**Lecturer:** Premises first. The silicon body is depleted, with $x=0$ and $x=t$ at its surfaces. $C_{ox}$ is the oxide capacitance per area of one gate face, $W$ the width of one face, $L$ the gate length and $\varepsilon$ the body permittivity. Both gates share one voltage. Ionised boron atoms sit independently at mean density $N$, and each charge $-q$ is averaged over its sheet, parallel to the gates. Threshold means a fixed electron number in weak inversion, with electrons weighted equally across the body.

A dopant then shifts $V_T$ by minus the body average of the potential it adds. By reciprocity, that average follows from the potential $r(x)$ of a unit charge per area spread evenly over $t$:

$$-\varepsilon r''=\frac1t,\qquad \varepsilon r'(0)=C_{ox}r(0),\qquad r(x)=r(t-x),$$

$$r(x)=\frac{1}{2C_{ox}}+\frac{x(t-x)}{2\varepsilon t}.$$

A dopant at $x$ in a sheet of area $A$ gives $\Delta V_T=q\,r(x)/A$.

### Wrong attempt: the area is miscounted

**Student:** There are two gate faces, so $A=2WL$. A slice $dx$ has Poisson variance $NA\,dx$, hence

$$\sigma_{\text{wrong}}^2=\int_0^t\left(\frac{q\,r}{A}\right)^2NA\,dx=\frac{q^2N}{2WL}\int_0^t r^2\,dx.$$

### The symptom

**Lecturer:** Count your dopants. Take $t=$ 30 nm, $N=$ 10¹⁷ cm⁻³ and $W=L=$ 100 nm. How many are in the body?

**Student:** My slices add up to $2NWLt$, or 60. But the volume is $WLt$, which holds 30 on average. Still, electrons flow near both faces. Why discard one?

**Lecturer:** It isn't discarded. The second gate is already in $r$: two oxide capacitances in parallel give $1/(2C_{ox})$. A dopant sheet crosses the body once, with area $WL$. The faulty line is $A=2WL$.

### The mended derivation

**Student:** With $A=WL$, each dopant shifts $V_T$ by $q\,r/(WL)$, and the slice variance is $NWL\,dx$:

$$\sigma_{V_T}^2=\frac{q^2N}{WL}\int_0^t\left[\frac{1}{4C_{ox}^2}+\frac{x(t-x)}{2\varepsilon tC_{ox}}+\frac{x^2(t-x)^2}{4\varepsilon^2t^2}\right]dx.$$

Since $\int_0^t x(t-x)\,dx=t^3/6$ and $\int_0^t x^2(t-x)^2\,dx=t^5/30$,

$$\boxed{\sigma_{V_T}^2=\frac{q^2Nt}{WL}\left[\frac{1}{4C_{ox}^2}+\frac{t}{12\varepsilon C_{ox}}+\frac{t^2}{120\varepsilon^2}\right]}$$

### The size of the error

**Lecturer:** Use the compiled relative permittivity 11.7 (Ioffe Institute, 300 K) and an assumed $C_{ox}=$ 0.02 F/m².

| Area | $\sigma_{V_T}$ (mV) |
|---|---|
| $2WL$, wrong | 3.12 |
| $WL$, mended | 4.41 |

The slip halves the variance and makes the standard deviation 29.3 % too low in this model.

The standard deviation $\sigma_{V_T}$ is plotted against the body thickness $t$ for both areas, with equal electron weighting and with $N=$ 10¹⁷ cm⁻³, $W=L=$ 100 nm, $C_{ox}=$ 0.02 F/m² and relative permittivity 11.7 held fixed. Both curves rise with $t$, and the gap between them widens in millivolts, while the wrong area gives too low a value by the same fraction at every thickness.

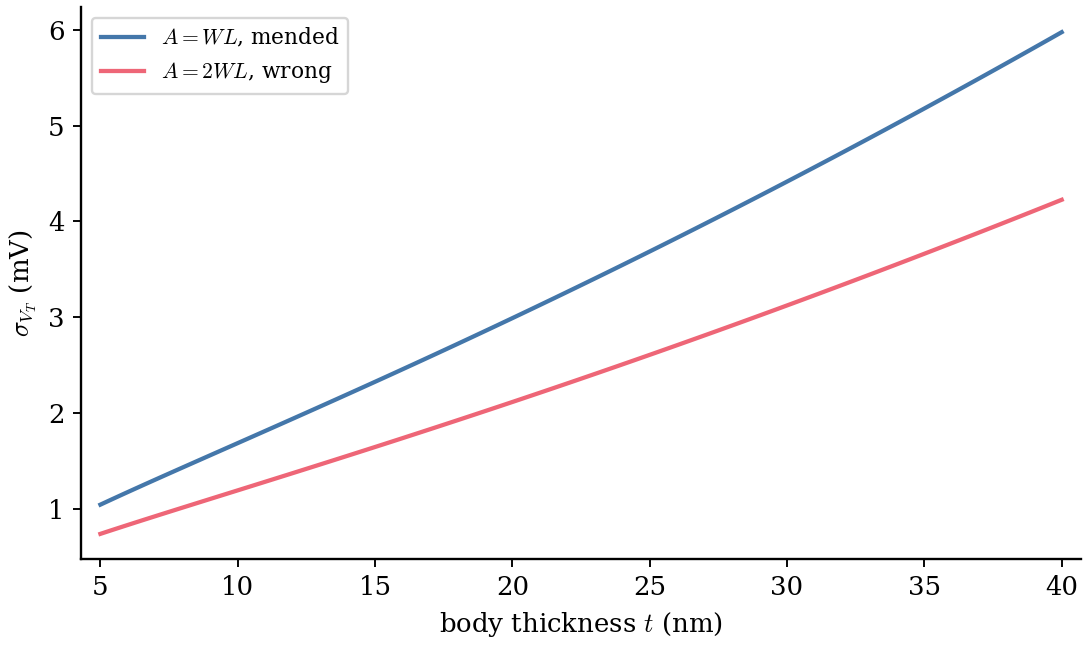

**Student:** But is equal weighting fair in such a thick body?

**Lecturer:** Test it. The mean doping obeys $\varepsilon\psi''=qN$, so the potential rises from midplane to surface by $qNt^2/(8\varepsilon)=$ 17.4 mV, against $k_BT/q=$ 25.9 mV at 300 K. Replace $1/t$ in the equation for $r$ by the normalised electron weight $p(x)\propto e^{q\psi(x)/k_BT}$. The mended value then falls to 4.19 mV. That change is smaller than the slip's error, so the bow cannot excuse the extra face.